# Atomic halogen dissociation yield on a hot filament

**Result.** A pure gaseous halide MX$_n$ deposits the solid element M and releases atomic halogen:

$$\mathrm{MX}_n(g)\rightleftharpoons \mathrm M(s)+n\,\mathrm X(g).$$

At small conversion, the decomposed fraction at total pressure $P$ is

$$\alpha_0=\frac1n\left[\frac{K}{p^{\,n-1}}\right]^{1/n},\qquad p=\frac{P}{p^\circ},\quad p^\circ=1\ \text{bar}.$$

Its apparent enthalpy is $\Delta H^\circ/n$, where $\Delta H^\circ$ belongs to the reaction as written, per mole of MX$_n$.

## Premises and notation

- A parcel of gas starts as pure MX$_n$ and reaches equilibrium with the filament at temperature $T$ and constant total pressure $P$.
- The gas is ideal and consists of MX$_n$ and X. Molecular halogen, lower halides and vapour of M are left out of the model.
- The deposit is pure solid M, with its chemical potential equal to the standard value. The filament is inert.
- The parcel loses no atoms except the M that it deposits.
- $n$ is an integer with $n\ge2$, and $\alpha$ is the fraction of the initial MX$_n$ that has decomposed, $0<\alpha<1$.
- $x=p_{\mathrm X}/p^\circ$ and $y=p_{\mathrm{MX}_n}/p^\circ$ are dimensionless partial pressures, so $K$ is dimensionless too.

## Problem 1. The equilibrium condition

Start with one mole of MX$_n$. Minimise the Gibbs energy of gas and deposit with respect to $\alpha$, and find the equilibrium condition.

**Solution.** The parcel contains $1-\alpha$ moles of MX$_n$, $n\alpha$ moles of X and $\alpha$ moles of solid M. The amount of gas is

$$N=(1-\alpha)+n\alpha=1+(n-1)\alpha .$$

Each partial pressure is the mole fraction times the total pressure:

$$x=\frac{n\alpha\,p}{N},\qquad y=\frac{(1-\alpha)\,p}{N}.$$

With $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$ for the gases, the Gibbs energy is

$$G=(1-\alpha)(\mu^\circ_{\mathrm{MX}_n}+RT\ln y)+n\alpha(\mu^\circ_{\mathrm X}+RT\ln x)+\alpha\mu^\circ_{\mathrm M}.$$

Differentiating the logarithms gives the contribution

$$RT\left[(1-\alpha)\frac{d\ln y}{d\alpha}+n\alpha\frac{d\ln x}{d\alpha}\right]
=RT\left[-1+n-N\,\frac{n-1}{N}\right]=0 .$$

The remaining terms are

$$\frac{dG}{d\alpha}=\Delta G^\circ+RT\ln\frac{x^n}{y},\qquad
\Delta G^\circ=\mu^\circ_{\mathrm M}+n\mu^\circ_{\mathrm X}-\mu^\circ_{\mathrm{MX}_n}.$$

Setting the derivative to zero yields

$$\boxed{\frac{x^n}{y}=K=e^{-\Delta G^\circ/RT}}$$

The solid contributes to $\Delta G^\circ$ but has no pressure factor in the quotient.

## Problem 2. The full equation for the decomposed fraction

Express the condition through $\alpha$ and $p$. Show that it has one solution between 0 and 1, and that this solution is a minimum of $G$.

**Solution.** Inserting the partial pressures gives

$$\boxed{K=Q(\alpha),\qquad Q(\alpha)=\frac{n^n\alpha^n\,p^{\,n-1}}{(1-\alpha)\,[1+(n-1)\alpha]^{n-1}}}$$

The logarithmic derivative at constant $p$ is

$$\frac{d\ln Q}{d\alpha}=\frac n\alpha+\frac1{1-\alpha}-\frac{(n-1)^2}{1+(n-1)\alpha}.$$

Over the common denominator $\alpha(1-\alpha)N$, the numerator is

$$n(1-\alpha)N+\alpha N-(n-1)^2\alpha(1-\alpha)=n,$$

because the terms in $\alpha$ and in $\alpha^2$ cancel. Hence

$$\frac{d\ln Q}{d\ln\alpha}=\frac{n}{(1-\alpha)[1+(n-1)\alpha]}.$$

This is positive, so $Q$ rises steadily. It goes to zero as $\alpha\to0$ and to infinity as $\alpha\to1$, and therefore takes each positive value $K$ once. Since $d^2G/d\alpha^2=RT\,d\ln Q/d\alpha>0$, the solution is the minimum of $G$.

## Problem 3. The limit of small conversion

Solve the full equation for $K/p^{\,n-1}\to0$. Find the partial pressure of atomic halogen in the same limit.

**Solution.** Divide the full equation by $p^{\,n-1}$. Its right side then depends on $\alpha$ alone and rises from zero, so $K/p^{\,n-1}\to0$ forces $\alpha\to0$. Both factors in the denominator go to 1, which leaves

$$\frac{K}{p^{\,n-1}}=n^n\alpha_0^n .$$

The positive root is

$$\boxed{\alpha_0=\frac1n\left[\frac{K}{p^{\,n-1}}\right]^{1/n}}$$

The halogen pressure follows from $x=n\alpha p/N$ with $N\to1$:

$$x_0=n\alpha_0p=(Kp)^{1/n}.$$

The bracket raised to $1/n$ is thus the mole fraction of atomic halogen. The prefactor $1/n$ converts it into the fraction of halide molecules decomposed, since each molecule supplies $n$ atoms.

## Problem 4. The first correction

Find the next term of $\alpha$ in powers of $\alpha_0$, and identify what causes it.

**Solution.** Rewrite the full equation without approximation as

$$\alpha=\alpha_0\,(1-\alpha)^{1/n}\,[1+(n-1)\alpha]^{(n-1)/n}.$$

To first order, the logarithm of the two factors is

$$-\frac{\alpha}{n}+\frac{(n-1)^2\alpha}{n}=\frac{n(n-2)}{n}\,\alpha=(n-2)\alpha .$$

Replacing $\alpha$ by $\alpha_0$ in this small term gives

$$\boxed{\alpha=\alpha_0\left[1+(n-2)\alpha_0+O(\alpha_0^2)\right]}$$

The term $-\alpha/n$ comes from the consumption of MX$_n$ and lowers the yield. The term $(n-1)^2\alpha/n$ comes from the growing amount of gas, which dilutes the halogen at constant pressure and raises the yield. The two cancel for $n=2$. For $n>2$ dilution prevails, and the limiting formula underestimates the fraction at sufficiently small $\alpha_0$.

## Problem 5. Pressure

How do the decomposed fraction and the halogen pressure respond to $P$ at constant temperature? At which pressure is half of the halide decomposed?

**Solution.** At constant $K$, the changes of $\ln Q$ through $\alpha$ and through $p$ must cancel:

$$\frac{n}{(1-\alpha)[1+(n-1)\alpha]}\,d\ln\alpha+(n-1)\,d\ln p=0.$$

Therefore

$$\left(\frac{\partial\ln\alpha}{\partial\ln p}\right)_T=-\frac{n-1}{n}\,(1-\alpha)[1+(n-1)\alpha].$$

The fraction falls with pressure, and the exponent tends to $-(n-1)/n$ at small conversion.

For the halogen, use $y=p-x$ in the equilibrium condition:

$$x^n+Kx=Kp .$$

The left side rises with $x$, so a larger $p$ requires a larger $x$. Raising the pressure thus lowers the fraction decomposed while it raises the partial pressure of atomic halogen.

For half decomposition, set $\alpha=1/2$ in $Q$. The powers of 2 cancel, and

$$K=\frac{n^n\,p_{1/2}^{\,n-1}}{(n+1)^{n-1}}
\quad\Longrightarrow\quad
\boxed{p_{1/2}=(n+1)\left(\frac{K}{n^n}\right)^{1/(n-1)}}$$

At this pressure the limiting formula gives $\alpha_0=(n+1)^{-(n-1)/n}$ instead of $1/2$.

## Problem 6. The apparent enthalpy

Define the apparent enthalpy of the yield at constant pressure by

$$H_{\rm app}=-R\left(\frac{\partial\ln\alpha}{\partial(1/T)}\right)_P .$$

Relate it to $\Delta H^\circ$, first at small conversion and then for any $\alpha$. Take $\Delta H^\circ>0$.

**Solution.** The van 't Hoff equation is

$$\frac{d\ln K}{d(1/T)}=-\frac{\Delta H^\circ}{R}.$$

The limiting formula has $\ln\alpha_0=\tfrac1n\ln K$ plus terms that are constant at fixed pressure. Hence

$$\boxed{H_{\rm app}\to\frac{\Delta H^\circ}{n}\qquad(\alpha\to0)}$$

The divisor $n$ arises because the equilibrium fixes the $n$th power of the halogen pressure.

For any $\alpha$, the derivative from Problem 2 gives

$$H_{\rm app}=\frac{\Delta H^\circ}{n}\,(1-\alpha)[1+(n-1)\alpha].$$

The product of the two factors is a downward parabola in $\alpha$. Its maximum lies at $\alpha=(n-2)/[2(n-1)]$ and equals $n^2/[4(n-1)]$. It follows that

$$H_{\rm app}\le\frac{n}{4(n-1)}\,\Delta H^\circ\le\frac{\Delta H^\circ}{2}.$$

The last step holds because $n/(n-1)\le2$ for $n\ge2$. Under the premises used here, the slope of $\ln\alpha$ against $1/T$ therefore gives less than the reaction enthalpy at every conversion.

## Problem 7. TiBr$_4$ on a tungsten wire

A tungsten wire at 1700 K is surrounded by TiBr$_4$ at a total pressure of 0.001 bar. The model reaction is

$$\mathrm{TiBr_4}(g)\rightleftharpoons\mathrm{Ti}(s)+4\,\mathrm{Br}(g).$$

Its assumed standard reaction enthalpy is 1000 kJ/mol and its assumed standard reaction entropy is 340 J/(mol K), both independent of temperature. The numerical results below belong to this model. No property of tungsten enters, because the wire is inert and the deposit is pure titanium.

1. Find the decomposed fraction from the limiting formula and from the full equation.
2. Compare three pressures, and find the pressure of half decomposition.
3. Cool the wire to 1600 K and find the change in yield.
4. Find the apparent enthalpy.

**Solution, part 1.** The standard Gibbs energy of reaction is

$$\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ,$$

which is 422 kJ/mol. The equilibrium constant is $K=$ 1.08 × 10⁻¹³. With $n=4$ the limiting formula reads

$$\alpha_0=\frac14\left(\frac{K}{p^3}\right)^{1/4}$$

and gives $\alpha_0=$ 0.0255. The full equation is

$$K=\frac{256\,\alpha^4p^3}{(1-\alpha)(1+3\alpha)^3},$$

and its root is $\alpha=$ 0.0268. The limiting formula is low by 5.0 % of the root. Adding the correction from Problem 4, $\alpha_0(1+2\alpha_0)$, gives 0.0268.

Each mole of TiBr$_4$ in the parcel thus deposits 0.0268 mol of titanium and releases 0.107 mol of atomic bromine.

**Part 2.** The same two equations, together with $p_{\rm Br}=4\alpha P/(1+3\alpha)$, give the following values at 1700 K:

| $P$ / bar | $\alpha_0$, limiting formula | $\alpha$, full equation | $p_{\rm Br}$ / bar |
|---|---|---|---|
| 0.0001 | 0.143 | 0.191 | 4.86 × 10⁻⁵ |
| 0.001 | 0.0255 | 0.0268 | 9.93 × 10⁻⁵ |
| 0.01 | 0.00453 | 0.00457 | 1.80 × 10⁻⁴ |

Down the table the decomposed fraction falls and the bromine pressure rises, as derived in Problem 5. Half decomposition requires

$$P_{1/2}=5\,p^\circ\left(\frac{K}{256}\right)^{1/3},$$

which is 3.75 × 10⁻⁵ bar. There the limiting formula would give a fraction of 0.299.

Down to what pressure can the limiting formula stand in for the full equation? The decomposed fraction from both is plotted against total pressure at 1700 K, with the reaction enthalpy and entropy assumed above. The curves nearly coincide at high pressure; as the pressure falls, the limiting formula first drops below the full result, then crosses it and rises past 1, while the true fraction levels off below 1.

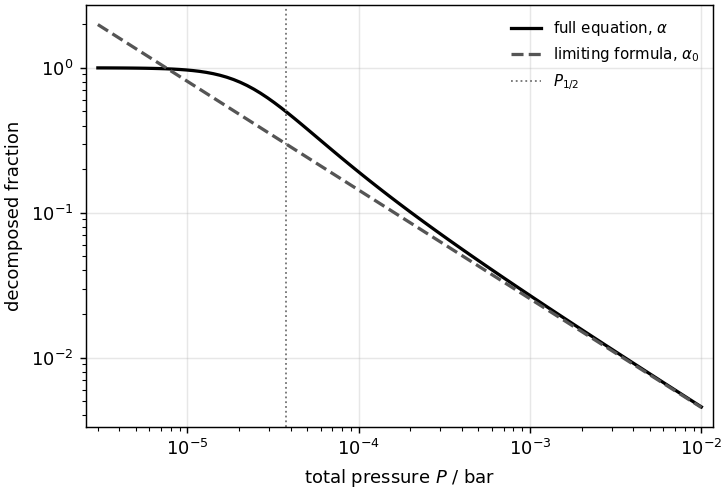

**Part 3.** At constant pressure the limiting formula gives the ratio of yields

$$\frac{\alpha_0(T_1)}{\alpha_0(T_2)}=\exp\left[\frac{\Delta H^\circ}{4R}\left(\frac1{T_2}-\frac1{T_1}\right)\right].$$

With $T_1=$ 1700 K and $T_2=$ 1600 K, the yield at the hotter wire is larger by a factor of 3.02. Using $\Delta H^\circ$ without the divisor 4 would give a factor of 83.2. The full equation gives 0.00858 at the cooler wire, and a ratio of 3.13.

**Part 4.** The small-conversion value is $\Delta H^\circ/4$, or 250 kJ/mol. At the root found for 1700 K and 0.001 bar, the full expression

$$H_{\rm app}=\frac{\Delta H^\circ}{4}(1-\alpha)(1+3\alpha)$$

gives 263 kJ/mol. To recover the reaction enthalpy from this local slope, multiply it by 4 and divide by $(1-\alpha)(1+3\alpha)$. Multiplication by 4 alone gives 1050 kJ/mol, which exceeds the assumed 1000 kJ/mol because of the finite conversion.